SOLUTION KEY: HEAT IN A RESISTOR WHEN A CAPACITOR IS CHARGED BY A VOLTAGE RAMP

QUESTION

A display column is modelled as one capacitance C = 100 pF, charged through one constant resistance R = 2000 Ω. The column is uncharged at t = 0. The supply voltage rises linearly from zero to V in a time T = 2 μs and is then held at V until the column has settled. The swing is an assumed V = 5 V.

(a) Find the energy E dissipated in R by solving for the current.
(b) Find E again without solving for the current waveform.
(c) Deduce the limits of a sudden step and of a slow ramp.
(d) Evaluate E for the column.
(e) State what each derivation assumes.

NOTATION AND RESULT

Let v_s(t) be the supply voltage, v(t) the capacitor voltage and i(t) the current into the capacitor. Define

τ = RC,  r = τ/T,  x = exp(−T/τ) = exp(−1/r).

The result to be derived is

E = C V² r [1 − r(1 − exp(−1/r))].

Both derivations start from the circuit equations

v_s = R i + v,  i = C dv/dt.

Differentiating the first, inserting the second and multiplying by C gives

τ di/dt + i = C g(t),  g = dv_s/dt.  (1)

Here g = V/T for 0 < t < T, and g = 0 at all other times. The supply voltage has no jump, and the capacitor voltage has none because the current is finite. Hence i = (v_s − v)/R is continuous. Before the ramp both voltages are zero, so i(0) = 0.

(a) FIRST DERIVATION: CURRENT AND JOULE HEAT

Step 1. The current during the ramp.

For 0 ≤ t ≤ T, equation (1) has the constant right-hand side CV/T. The solution with i(0) = 0 is

i(t) = (CV/T) [1 − exp(−t/τ)].

At the end of the ramp the current is i(T) = (CV/T)(1 − x).

Step 2. The current during the hold.

For t > T the right-hand side of (1) is zero. Continuity at t = T gives

i(t) = (CV/T)(1 − x) exp(−(t − T)/τ).

Step 3. The heat during the ramp.

The power in the resistor is R i². Expanding the square and integrating term by term,

∫₀ᵀ [1 − exp(−t/τ)]² dt = T − 2τ(1 − x) + (τ/2)(1 − x²).

The prefactor is R(CV/T)² = CV² τ/T². Therefore

E_ramp = (CV² τ/T²) [T − 2τ(1 − x) + (τ/2)(1 − x²)].

Step 4. The heat during the hold.

The squared current decays with time constant τ/2, so its integral from T to infinity is i(T)² τ/2. Therefore

E_hold = (CV² τ/T²) (τ/2)(1 − x)².

Step 5. The sum.

The two terms that carry τ/2 combine as

(τ/2)[(1 − x²) + (1 − x)²] = (τ/2)(2 − 2x) = τ(1 − x).

This cancels half of the term −2τ(1 − x), which leaves

E = E_ramp + E_hold = (CV² τ/T²) [T − τ(1 − x)].

With τ = rT this becomes

E = CV² r [1 − r(1 − exp(−1/r))].

(b) SECOND DERIVATION: ENERGY SPECTRUM OF THE CURRENT

Step 1. Convention.

The Fourier transform of a function f(t) is taken as

F(ω) = ∫ f(t) exp(−jωt) dt,

with the integral over all times and j² = −1. For a real, square-integrable f, Plancherel's theorem then reads

∫ f² dt = (1/π) ∫₀^∞ |F(ω)|² dω.

Step 2. The current in the frequency domain.

The current is zero before t = 0. After t = T equation (1) reads τ di/dt = −i, so the current decays exponentially. It is also continuous. Its transform I(ω) therefore exists, and the transform of di/dt is jωI. Equation (1) becomes

(1 + jωτ) I = C G,  so  |I|² = C² |G|² / (1 + ω²τ²).

Step 3. The spectrum of the ramp rate.

The function g is a rectangular pulse of height V/T and length T. Its transform is

G(ω) = (V/T) [1 − exp(−jωT)] / (jω),

and since |1 − exp(−jωT)|² = 2(1 − cos ωT),

|G|² = 2V² (1 − cos ωT) / (ω²T²).

Step 4. The dissipated energy as one integral.

Plancherel's theorem applied to E = R ∫ i² dt, with RC² = Cτ, gives

E = [2CV² τ/(πT²)] K,

K = ∫₀^∞ (1 − cos ωT) / [ω²(1 + ω²τ²)] dω.

Step 5. Splitting the integral.

The partial-fraction identity

1/[ω²(1 + ω²τ²)] = 1/ω² − τ²/(1 + ω²τ²)

gives K = A − B, with

A = ∫₀^∞ (1 − cos ωT)/ω² dω,
B = τ² ∫₀^∞ (1 − cos ωT)/(1 + ω²τ²) dω.

Step 6. The integral A.

Integrate by parts. The boundary term −(1 − cos ωT)/ω vanishes at both ends, and what remains is T times the Dirichlet integral:

A = T ∫₀^∞ sin(ωT)/ω dω = πT/2.

Step 7. The integral B.

The function exp(−|t|/τ) has the transform

2 ∫₀^∞ exp(−t/τ) cos ωt dt = 2τ/(1 + ω²τ²).

Fourier inversion at the time t = T gives

exp(−T/τ) = (1/π) ∫₀^∞ [2τ/(1 + ω²τ²)] cos ωT dω,

and hence

∫₀^∞ cos ωT/(1 + ω²τ²) dω = (π/2τ) x.

The same integral without the cosine is π/(2τ). The difference, multiplied by τ², is

B = (πτ/2)(1 − x).

Step 8. The result.

Now K = (π/2)[T − τ(1 − x)]. Inserting this in Step 4,

E = (CV² τ/T²) [T − τ(1 − x)] = CV² r [1 − r(1 − exp(−1/r))].

This agrees with part (a).

(c) THE TWO LIMITS

Write E = CV² φ(r), with φ(r) = r − r²(1 − exp(−1/r)). Integration by parts shows that

φ(r) = ∫₀¹ (1 − y) exp(−y/r) dy,

because the boundary term contributes r and the remaining integral contributes −r²(1 − exp(−1/r)).

Sudden step. Let T → 0 at fixed RC, so that r → ∞. The exponential in the integrand tends to 1 uniformly on 0 ≤ y ≤ 1. The integral tends to ∫₀¹ (1 − y) dy = 1/2, and

E → CV²/2.

Slow ramp. Let T → ∞ at fixed RC, so that r → 0. Then E itself tends to zero, and its leading form follows from

E/(CV² r) = 1 − r(1 − exp(−1/r)) → 1.

Hence E ≈ CV² RC/T, in the sense that the ratio of the two sides tends to 1.

Dependence on ramp time. For each y between 0 and 1, exp(−y/r) is below 1 and increases with r. Hence φ is below 1/2 for every finite r and increases with r. At fixed R, C and V, a longer ramp therefore dissipates less, and every ramp of non-zero duration dissipates less than the sudden step.

How does the dissipated energy pass from the sudden-step value to the slow-ramp form as the ramp is lengthened? The plot shows E/(CV²) against T/τ, a curve that is the same for all R, C and V, together with the two limiting forms. These cross at T = 2τ, where the full result lies well below both, at 0.284 CV², and it approaches one of them on either side.

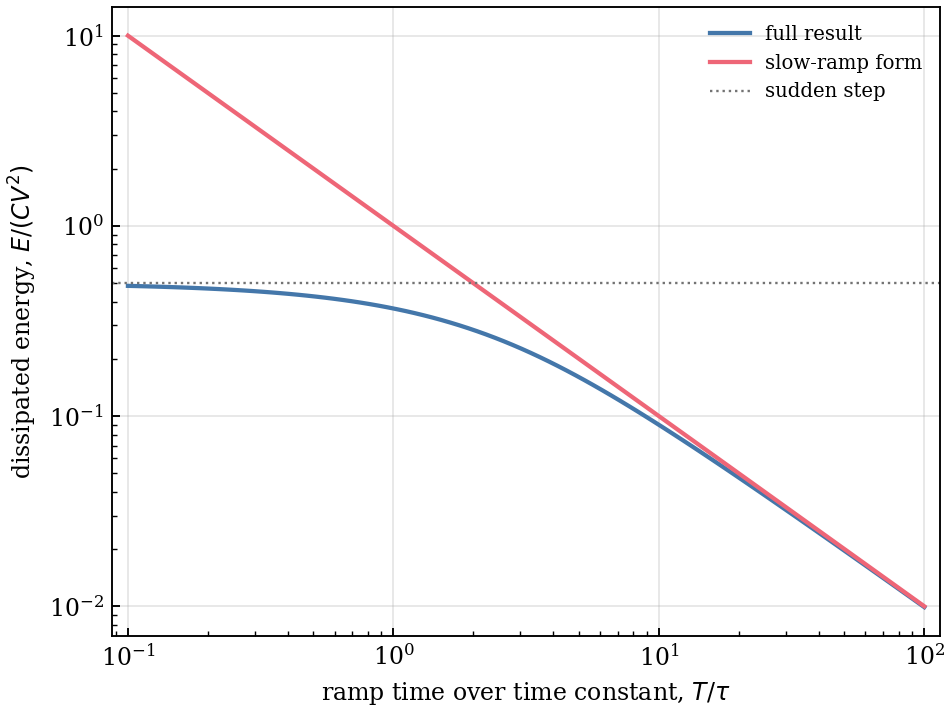

(d) NUMBERS FOR THE COLUMN

The time constant is τ = 0.200 μs, and r = 0.100. The results below belong to the model with the assumed swing.

Dissipation during the ramp: 213 pJ
Dissipation during the hold: 12.5 pJ
Total dissipation E: 225 pJ
Sudden-step value CV²/2: 1250 pJ
Slow-ramp form CV² RC/T: 250 pJ

The ramp dissipates 0.180 times as much as the sudden step. The slow-ramp form exceeds E by 11.1 %.

Energy balance. Multiplying v_s = R i + v by i and integrating over all times gives

∫ v_s i dt = E + CV²/2,

because v i = d(Cv²/2)/dt and the final capacitor voltage is V. The supply therefore delivers 1480 pJ, of which 1250 pJ is stored in the column.

(e) WHAT EACH DERIVATION ASSUMES

Common premises. R and C are constant, and the column is a single capacitance behind a single resistance. The capacitor starts uncharged, the ramp is linear with T > 0, and the hold lasts until the current has vanished.

First derivation. It uses the solution of a first-order linear equation in two time intervals, joined by continuity of the current. It needs no theorem about transforms. Because it follows the current in time, it separates the heat of the ramp from the heat of the hold. It also covers a hold that is cut off after a finite time t_h: integrating the squared current over that time multiplies E_hold by 1 − exp(−2t_h/τ), so the heat up to the cut-off is

E − E_hold exp(−2t_h/τ).

Second derivation. It uses equation (1) at all times at once, which requires constant coefficients over the whole time axis. It requires a current that is integrable and square-integrable, as shown in its Step 2, and it relies on Plancherel's theorem, Fourier inversion and the Dirichlet integral. It does not use the current waveform within the ramp. Since Plancherel's theorem integrates over all times, this route yields the total E without the split between ramp and hold.